\section*{Premises and conventions}

I look for the smallest amplitude of a microwave field, applied parallel to the static magnetisation, at which a spin wave grows instead of decaying. I work in SI units and adopt five premises.

\begin{enumerate}
\item The body is an insulating, isotropic continuum with a single magnetisation $\mathbf M=M_s\mathbf m$, where $M_s$ is constant and $|\mathbf m|=1$. It has exchange stiffness $A_{\rm ex}$ and no magnetocrystalline anisotropy.
\item The field inside the uniformly magnetised body is $(H_0+h\cos\omega_p t)\,\hat{\mathbf z}$. The static part $H_0>0$ includes the demagnetising field, and $h$ is the peak amplitude of a uniform pump.
\item The spin wavelengths are short compared with the size of the body and with the electromagnetic wavelength in it. I therefore use plane waves and treat their dipolar field $\mathbf H_d$ magnetostatically.
\item The magnetisation obeys the Landau--Lifshitz--Gilbert equation with a constant damping parameter $\alpha>0$.
\item The deviation from $\mathbf m=\hat{\mathbf z}$ is small, so that I linearise in it. Damping and pump are weak, so that I work to first order in $\alpha$ and $h$; the small ratios are listed in \eqref{eq:small}.
\end{enumerate}

With $\gamma>0$ the magnitude of the gyromagnetic ratio and $\gamma_0=\mu_0\gamma$, the equation of motion is
\begin{equation}
\dot{\mathbf m}=-\gamma_0\,\mathbf m\times\mathbf H_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m},
\label{eq:llg}
\end{equation}
\begin{equation}
\mathbf H_{\rm eff}=(H_0+h\cos\omega_p t)\,\hat{\mathbf z}+M_s\lambda^2\nabla^2\mathbf m+\mathbf H_d ,
\qquad \lambda^2=\frac{2A_{\rm ex}}{\mu_0M_s^2}.
\label{eq:heff}
\end{equation}
Here $\lambda$ is the exchange length. I express the fields as angular frequencies:
\begin{equation}
\omega_H=\gamma_0H_0,\qquad \omega_M=\gamma_0M_s,\qquad \omega_h=\gamma_0h,\qquad p(t)=\omega_h\cos\omega_pt .
\end{equation}
For $\mathbf m=\hat{\mathbf z}$ the effective field is parallel to $\mathbf m$ and the torque vanishes. The uniform state thus solves \eqref{eq:llg} at any $h$, and my task is to find where it loses linear stability.

\section*{Linear equations for one wave vector}

The linearised problem is invariant under translations, so I can treat each pair $\pm\mathbf k$ separately. By isotropy I may choose the $x$ axis so that $\mathbf k=k(\sin\theta_k,0,\cos\theta_k)$, with $\theta_k$ the angle between $\mathbf k$ and the static magnetisation. I take the standing wave
\begin{equation}
m_x=u(t)\cos\mathbf k\cdot\mathbf r,\qquad m_y=v(t)\cos\mathbf k\cdot\mathbf r ,
\label{eq:wave}
\end{equation}
with real $u$ and $v$. The wave with $\sin\mathbf k\cdot\mathbf r$ is a translate of it and obeys the same equations. The constraint $|\mathbf m|=1$ gives $m_z=1-(m_x^2+m_y^2)/2$ to second order, so $m_z=1$ in the linear equations.

The magnetostatic equations are $\nabla\times\mathbf H_d=0$ and $\nabla\cdot(\mathbf H_d+\mathbf M)=0$. The first makes $\mathbf H_d$ parallel to $\mathbf k$. The second fixes its component along $\mathbf k$ as minus that of the transverse magnetisation $M_s\mathbf m_\perp$, where $\mathbf m_\perp=(m_x,m_y,0)$. Hence
\begin{equation}
\mathbf H_d=-M_s\frac{\mathbf k\,(\mathbf k\cdot\mathbf m_\perp)}{k^2}
=-M_s\,m_x\sin\theta_k\,(\sin\theta_k,0,\cos\theta_k).
\label{eq:dip}
\end{equation}
The exchange field is $-M_s\lambda^2k^2\mathbf m_\perp$.

The transverse components of $\mathbf m\times\mathbf H_{\rm eff}$ are $m_yH_z-H_y$ and $H_x-m_xH_z$, where $H_x,H_y,H_z$ are the components of $\mathbf H_{\rm eff}$. The $z$ component of \eqref{eq:dip} is of first order and is multiplied there by $m_x$ or $m_y$, so it drops out. The damping term linearises to $\alpha\,\hat{\mathbf z}\times\dot{\mathbf m}=\alpha(-\dot m_y,\dot m_x,0)$. Collecting terms, I obtain
\begin{equation}
\dot u=-(\omega_1+p)\,v-\alpha\dot v,\qquad
\dot v=(\omega_2+p)\,u+\alpha\dot u,
\label{eq:lin}
\end{equation}
with the two stiffness frequencies
\begin{equation}
\omega_1=\omega_H+\omega_M\lambda^2k^2,\qquad
\omega_2=\omega_1+\omega_M\sin^2\theta_k .
\label{eq:w12}
\end{equation}
I shall need their mean and half their difference,
\begin{equation}
A_k=\frac{\omega_1+\omega_2}{2},\qquad
B_k=\frac{\omega_2-\omega_1}{2}=\frac{\omega_M}{2}\sin^2\theta_k .
\label{eq:AB}
\end{equation}

\section*{Free spin waves and their linewidth}

With the pump off I put $u,v\propto e^{st}$ in \eqref{eq:lin}. The determinant vanishes when $s^2+(\omega_1+\alpha s)(\omega_2+\alpha s)=0$, that is,
\begin{equation}
(1+\alpha^2)s^2+2\alpha A_k s+\omega_1\omega_2=0 .
\end{equation}
To first order in $\alpha$ the roots are $s=-\eta_k\pm i\omega_k$, with
\begin{equation}
\omega_k=\sqrt{\omega_1\omega_2}=\sqrt{A_k^2-B_k^2},\qquad \eta_k=\alpha A_k .
\label{eq:disp}
\end{equation}
So $\eta_k$ is the decay rate of the amplitude, and the energy decays at $2\eta_k$.

An amplitude $e^{(i\omega_k-\eta_k)t}$, starting at $t=0$, has a power spectrum proportional to $1/[(\omega-\omega_k)^2+\eta_k^2]$, whose full width at half maximum is $2\eta_k$. I define the full spin-wave linewidth as this frequency width converted to a field by $\gamma_0$:
\begin{equation}
\Delta H_k=\frac{2\eta_k}{\gamma_0}.
\label{eq:dH}
\end{equation}
The width of the same line in a sweep of $H_0$, at fixed frequency and fixed $\mathbf k$, is a different quantity. From \eqref{eq:w12} and \eqref{eq:disp} I find $\partial\omega_k/\partial H_0=\gamma_0A_k/\omega_k$, so the swept width is
\begin{equation}
\Delta H_k^{\rm sw}=\frac{2\eta_k}{\partial\omega_k/\partial H_0}=\frac{\omega_k}{A_k}\,\Delta H_k=\frac{2\alpha\omega_k}{\gamma_0}.
\label{eq:sw}
\end{equation}
The threshold below is written in terms of \eqref{eq:dH}.

\section*{The pump in the normal-mode variable}

Solving \eqref{eq:lin} for the derivatives gives
\begin{equation}
\begin{aligned}
(1+\alpha^2)\,\dot u&=-(\omega_1+p)\,v-\alpha(\omega_2+p)\,u,\\
(1+\alpha^2)\,\dot v&=(\omega_2+p)\,u-\alpha(\omega_1+p)\,v .
\end{aligned}
\end{equation}
By premise 5 I drop the terms in $\alpha^2$ and $\alpha p$, which leaves
\begin{equation}
\dot u=-(\omega_1+p)\,v-\alpha\omega_2u,\qquad
\dot v=(\omega_2+p)\,u-\alpha\omega_1v .
\label{eq:first}
\end{equation}
Without pump and damping these equations conserve $\omega_2u^2+\omega_1v^2$. The free orbit is therefore an ellipse, whose $y$ axis is longer than its $x$ axis by the factor $\sqrt{\omega_2/\omega_1}$. I turn it into a circle by the area-preserving scaling
\begin{equation}
b=X+iY,\qquad X=\rho\,u,\qquad Y=\frac{v}{\rho},\qquad \rho=\Bigl(\frac{\omega_2}{\omega_1}\Bigr)^{1/4}.
\label{eq:b}
\end{equation}
Since $\rho^2\omega_1=\omega_2/\rho^2=\omega_k$, equations \eqref{eq:first} combine into
\begin{equation}
\dot b=i\omega_kb+p\Bigl(\frac{iX}{\rho^2}-\rho^2Y\Bigr)-\alpha\,(\omega_2X+i\omega_1Y).
\end{equation}
I now insert $\rho^{2}=(A_k+B_k)/\omega_k$ and $\rho^{-2}=(A_k-B_k)/\omega_k$, together with $X=(b+b^*)/2$ and $iY=(b-b^*)/2$. The result is
\begin{equation}
\dot b=i\omega_kb+\frac{i\,p(t)}{\omega_k}\,(A_kb-B_kb^*)-\alpha\,(A_kb+B_kb^*).
\label{eq:bdot}
\end{equation}
The pump enters twice. The term in $A_kb$ modulates the precession frequency and leaves $|b|$ unchanged. The term in $B_kb^*$ can change $|b|$, and it is present when the orbit is elliptical, that is, when $\sin\theta_k\ne0$.

\section*{Averaging over the pump period}

A free mode has $b\propto e^{i\omega_kt}$, so the product $p\,b^*$ oscillates at $\pm\omega_p-\omega_k$. It drives the mode resonantly when $\omega_p-\omega_k=\omega_k$. I therefore go to a frame rotating at half the pump frequency,
\begin{equation}
b=\beta(t)\,e^{i\omega_pt/2},\qquad \delta_k=\omega_k-\frac{\omega_p}{2},
\end{equation}
in which \eqref{eq:bdot} reads
\begin{equation}
\dot\beta=(i\delta_k-\eta_k)\beta+\frac{i\omega_h\cos\omega_pt}{\omega_k}\bigl(A_k\beta-B_k\beta^*e^{-i\omega_pt}\bigr)-\alpha B_k\beta^*e^{-i\omega_pt}.
\label{eq:rot}
\end{equation}
The coefficients have the period $2\pi/\omega_p$. Because $B_k<A_k$, all of them are small compared with $\omega_p$ when
\begin{equation}
\frac{\eta_k}{\omega_p}\ll1,\qquad
\frac{\omega_hA_k}{\omega_k\,\omega_p}\ll1,\qquad
\frac{|\delta_k|}{\omega_p}\ll1 .
\label{eq:small}
\end{equation}
For a linear system with small periodic coefficients, the averaging theorem states that the growth exponents are, to first order, those of the system with its coefficients averaged over one period. The averages of $\cos\omega_pt$ and of $e^{-i\omega_pt}$ vanish, and that of $\cos\omega_pt\;e^{-i\omega_pt}$ is $1/2$. Thus
\begin{equation}
\dot\beta=(i\delta_k-\eta_k)\beta-iG_k\beta^*,\qquad
G_k=\frac{\omega_hB_k}{2\omega_k}=\frac{\gamma_0h\,\omega_M\sin^2\theta_k}{4\omega_k}.
\label{eq:avg}
\end{equation}

For a mode that violates the third condition in \eqref{eq:small}, I put $b=\beta e^{i\omega_kt}$ instead. The pump terms then oscillate at $\omega_p$ and $\omega_p\pm2\omega_k$, and the damping term in $b^*$ oscillates at $2\omega_k$. They all average to zero and leave $\dot\beta=-\eta_k\beta$. At this order such a mode is stable, so I can confine the search to the modes described by \eqref{eq:avg}.

\section*{The threshold}

With $\beta=\beta'+i\beta''$, equation \eqref{eq:avg} becomes the real system
\begin{equation}
\frac{d}{dt}\begin{pmatrix}\beta'\\ \beta''\end{pmatrix}
=\begin{pmatrix}-\eta_k&-(\delta_k+G_k)\\ \delta_k-G_k&-\eta_k\end{pmatrix}
\begin{pmatrix}\beta'\\ \beta''\end{pmatrix}.
\end{equation}
Its characteristic equation is $(s+\eta_k)^2+\delta_k^2-G_k^2=0$, so the exponents are
\begin{equation}
s_\pm=-\eta_k\pm\sqrt{G_k^2-\delta_k^2}.
\label{eq:s}
\end{equation}
The mode grows if and only if $G_k^2>\eta_k^2+\delta_k^2$. The exponent $s_+$ is then real, so the growing $\beta$ has a fixed phase and $b$ oscillates at $\omega_p/2$, even when $\delta_k\neq0$. Solving the marginal condition for $h$, I get the threshold of a single mode:
\begin{equation}
h_{\rm th}(\mathbf k)=h_0(\mathbf k)\sqrt{1+\frac{\delta_k^2}{\eta_k^2}},\qquad
h_0(\mathbf k)=\frac{4\omega_k\eta_k}{\gamma_0\,\omega_M\sin^2\theta_k}.
\label{eq:hth}
\end{equation}

The uniform state becomes unstable as soon as any one mode does, so I must minimise \eqref{eq:hth} over $\mathbf k$. I assume $\omega_H<\omega_p/2$. Since the spectrum \eqref{eq:disp} extends upward from $\omega_H$, the resonant surface $\omega_k=\omega_p/2$ then contains modes with $\sin\theta_k\ne0$.

To see whether leaving this surface lowers the threshold, I move off it by a small detuning $\delta_k$. This changes $\ln h_0$ by $q\,\delta_k/\omega_p$, where the coefficient $q$ is independent of $\alpha$, because $\alpha$ is a common factor in $h_0$. It raises the logarithm of the square root by $\delta_k^2/(2\eta_k^2)$. The sum of the two changes is least at $\delta_k=-q\eta_k^2/\omega_p$, where it equals $-q^2\eta_k^2/(2\omega_p^2)$. That is a relative correction of second order in $\alpha$, so at my order the minimum lies on the resonant surface.

Setting $\delta_k=0$ and $2\omega_k=\omega_p$ in \eqref{eq:hth}, and using $2\eta_k=\gamma_0\Delta H_k$, I arrive at the parallel-pumping threshold
\begin{equation}
\boxed{\;h_c=\min_{\mathbf k:\ \omega_k=\omega_p/2}\ \frac{\omega_p\,\Delta H_k}{\omega_M\sin^2\theta_k}\;}
\label{eq:hc}
\end{equation}
It is the threshold of the first-order resonance $\omega_k=\omega_p/2$, under premises 1 to 5, with \eqref{eq:small} and $0<\omega_H<\omega_p/2$. Damping enters \eqref{eq:avg} through $\eta_k$ alone. Equation \eqref{eq:hc} therefore also holds if I replace the Gilbert term in \eqref{eq:bdot} by $-\eta_kb$, with any small positive rate that is smooth and even in $\mathbf k$. Since $G_k$ is proportional to $h$, equation \eqref{eq:s} gives the growth rate of the critical mode above threshold as
\begin{equation}
s_+=\eta_k\Bigl(\frac{h}{h_c}-1\Bigr).
\label{eq:growth}
\end{equation}

\section*{Energy balance and magnon pairs}

The energy density of the wave \eqref{eq:wave} is the sum of the Zeeman part $\mu_0M_sH_0(1-m_z)$, the exchange part $A_{\rm ex}(\nabla\mathbf m)^2$ and the dipolar part $\mu_0H_d^2/2$. Averaging over space, with $\langle\cos^2\rangle=\langle\sin^2\rangle=1/2$, I find
\begin{equation}
E=\frac{M_s}{4\gamma}\,(\omega_2u^2+\omega_1v^2)=\frac{M_s\,\omega_k}{4\gamma}\,|b|^2 .
\label{eq:E}
\end{equation}
The spatial mean of the longitudinal magnetisation is
\begin{equation}
\langle M_z\rangle=M_s\Bigl(1-\frac{u^2+v^2}{4}\Bigr)
=M_s-\frac{M_s}{4\omega_k}\bigl(A_k|b|^2-B_k\,{\rm Re}\,b^2\bigr).
\label{eq:Mz}
\end{equation}
An elliptical orbit thus makes $\langle M_z\rangle$ oscillate at twice the precession frequency, and the pump does work on this oscillation. On resonance I write $b=|\beta|e^{i(\omega_pt/2+\varphi)}$. The power absorbed per unit volume, averaged over a period, is then
\begin{equation}
P=\mu_0\,\overline{h\cos\omega_pt\;\frac{d\langle M_z\rangle}{dt}}
=-\frac{\mu_0hM_sB_k}{4}\,|\beta|^2\sin2\varphi=-2G_kE\,\sin2\varphi .
\end{equation}
It is greatest at $\varphi=-\pi/4$, where it equals $2G_kE$. Equating this to the dissipated power $2\eta_kE$ returns the condition $G_k=\eta_k$, in agreement with \eqref{eq:s}.

To count quanta I include both standing waves, with slow amplitudes $\beta_c$ for the cosine and $\beta_s$ for the sine. The combinations $\beta_{\pm\mathbf k}=(\beta_c\pm i\beta_s)/2$ are the amplitudes of the waves travelling along $\pm\mathbf k$. Each of $\beta_c$ and $\beta_s$ obeys \eqref{eq:avg}, so
\begin{equation}
\dot\beta_{\pm\mathbf k}=(i\delta_k-\eta_k)\,\beta_{\pm\mathbf k}-iG_k\,\beta^*_{\mp\mathbf k}.
\end{equation}
By \eqref{eq:E} the total energy density is $M_s\omega_k(|\beta_{\mathbf k}|^2+|\beta_{-\mathbf k}|^2)/(2\gamma)$. With the energy $\hbar\omega_k$ per magnon, the number densities are $n_{\pm\mathbf k}=M_s|\beta_{\pm\mathbf k}|^2/(2\gamma\hbar)$, and they obey
\begin{equation}
\dot n_{\pm\mathbf k}=-2\eta_k\,n_{\pm\mathbf k}-\frac{M_sG_k}{\gamma\hbar}\,{\rm Im}\,(\beta_{\mathbf k}\beta_{-\mathbf k}).
\end{equation}
The pump term is the same for both signs. The pump therefore creates magnons in pairs with opposite wave vectors, and a resonant pair carries the energy $2\hbar\omega_k=\hbar\omega_p$ of one pump quantum.

\section*{Carrying out the minimum for Gilbert damping}

On the resonant surface, \eqref{eq:AB} and \eqref{eq:disp} give $2A_k=(\omega_p^2+\omega_M^2\sin^4\theta_k)^{1/2}$. With $\Delta H_k=2\alpha A_k/\gamma_0$, the quantity to be minimised in \eqref{eq:hc} becomes
\begin{equation}
h_{\rm th}=\frac{\alpha\omega_p}{\gamma_0}\sqrt{1+\frac{\omega_p^2}{\omega_M^2\sin^4\theta_k}} .
\label{eq:gil}
\end{equation}
It falls as $\sin^2\theta_k$ rises, so I need the largest value that the resonance condition permits. That condition, $\omega_1(\omega_1+\omega_M\sin^2\theta_k)=\omega_p^2/4$, gives
\begin{equation}
\sin^2\theta_k=\frac{\omega_p^2/4-\omega_1^2}{\omega_1\,\omega_M}.
\label{eq:sin}
\end{equation}
The right side decreases with $\omega_1$ and equals one at $\omega_1=\omega_*$, where
\begin{equation}
\omega_*=\gamma_0H_*=\frac12\Bigl(\sqrt{\omega_p^2+\omega_M^2}-\omega_M\Bigr).
\label{eq:star}
\end{equation}
By \eqref{eq:w12}, $\omega_1$ can take any value above $\omega_H$, so there are two cases.

For $H_0<H_*$ the exchange term can make up the difference $\omega_*-\omega_H$. The critical pair then travels at right angles to the magnetisation, with
\begin{equation}
\theta_k=\frac{\pi}{2},\qquad
\lambda k=\sqrt{\frac{\omega_*-\omega_H}{\omega_M}},\qquad
h_c=\frac{\alpha\omega_p}{\gamma_0}\sqrt{1+\frac{\omega_p^2}{\omega_M^2}} .
\label{eq:low}
\end{equation}
In this range the static field sets the wave number and leaves the threshold unchanged.

For $H_*<H_0<\omega_p/(2\gamma_0)$ no mode with $\theta_k=\pi/2$ is resonant. The largest angle is approached as $\omega_1\to\omega_H$, which I take to mean that $\omega_M\lambda^2k^2$ is small compared with both $\omega_H$ and $\omega_p/2-\omega_H$, with $k$ still within premise 3. Putting $\omega_1=\omega_H$ in \eqref{eq:sin} and the result in \eqref{eq:gil}, I obtain
\begin{equation}
h_c=\frac{\alpha\omega_p}{\gamma_0}\,\frac{\omega_p^2+4\omega_H^2}{\omega_p^2-4\omega_H^2}.
\label{eq:high}
\end{equation}
This branch joins \eqref{eq:low} at $H_*$ and rises with $H_0$. 

\section*{Numerical illustration: a model ferrite at 10 GHz}

The setting is a lithium ferrite crystal pumped at $\omega_p/2\pi=10$~GHz. I represent it by a model ferrite that obeys premises 1 to 5, with the assumed round parameters $\mu_0M_s=400$~mT, $\gamma/2\pi=28$~GHz/T, $\lambda=10$~nm and $\alpha=0.001$, in an assumed internal field $\mu_0H_0=50$~mT. The results are those of this model, not properties of lithium ferrite.

The characteristic frequencies are $\omega_M/2\pi=11.2$~GHz and $\omega_H/2\pi=1.40$~GHz, and the pairs appear at $\omega_k/2\pi=5$~GHz. Equation \eqref{eq:star} gives $\mu_0H_*=68.1$~mT. This exceeds $\mu_0H_0$, so \eqref{eq:low} applies. The critical pair has $\theta_k=\pi/2$ and $\lambda k=0.213$, which is a wavelength of 295~nm.

For this mode $\omega_1/2\pi=1.91$~GHz and $\omega_2/2\pi=13.1$~GHz, so the precession ellipse has the axis ratio 2.62. The mean stiffness is $A_k/2\pi=7.51$~GHz, and the amplitude lifetime is $1/\eta_k=21.2$~ns. The linewidth \eqref{eq:dH} is $\mu_0\Delta H_k=0.536$~mT, whereas the swept width \eqref{eq:sw} is $\mu_0\Delta H_k^{\rm sw}=0.357$~mT. Equation \eqref{eq:hc} then gives
\begin{equation}
\mu_0h_c=\frac{\omega_p}{\omega_M}\,\mu_0\Delta H_k=0.479\ \text{mT},
\qquad h_c=381\ \text{A/m}.
\end{equation}
At this amplitude the first two ratios in \eqref{eq:small} are 0.075\,\% and 0.20\,\%, and the third is zero, so the conditions for averaging are met.

I check the value against \eqref{eq:lin}, keeping all orders in $\alpha$ and without averaging. The marginal solution has the period $4\pi/\omega_p$, so I expand $u$ and $v$ in the sines and cosines of $\omega_pt/2$ and $3\omega_pt/2$ and truncate the higher harmonics. This gives eight homogeneous linear equations. The smallest pump amplitude at which they have a nonzero solution is $\mu_0h=0.4788$~mT, in agreement with $\mu_0h_c=0.4788$~mT from \eqref{eq:hc}.

The threshold stays flat at 0.479 mT up to $\mu_0H_*=68.1$ mT and then rises ever more steeply, as the plot of $\mu_0h_c$ against the static field shows for the same model ferrite, with $\omega_p/2\pi=10$ GHz and $\alpha=0.001$. On the flat branch \eqref{eq:low}, which contains the example at 50 mT, the critical pair keeps $\theta_k=\pi/2$ and only its wave number changes. On the rising branch \eqref{eq:high} the resonance forces $\theta_k$ below $\pi/2$, so the orbit becomes more nearly circular and couples more weakly to the pump.

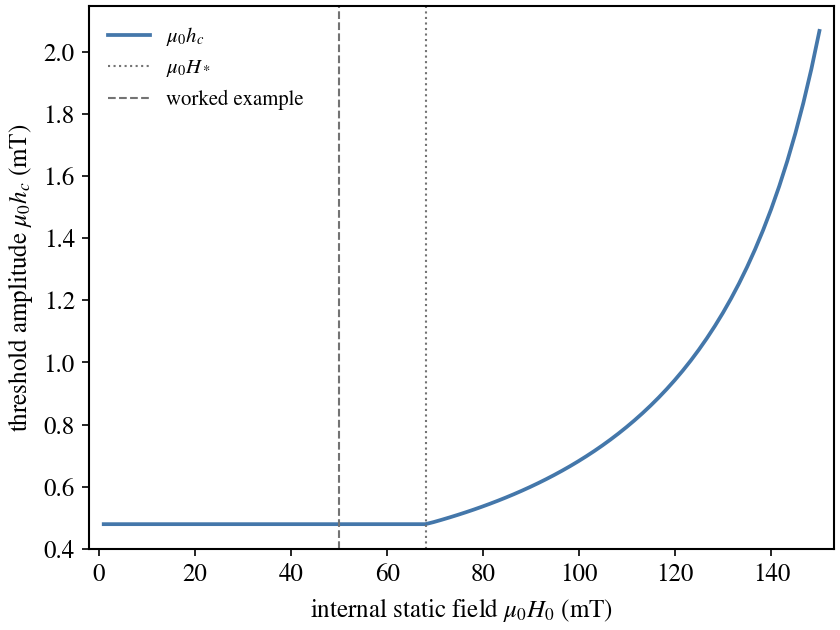

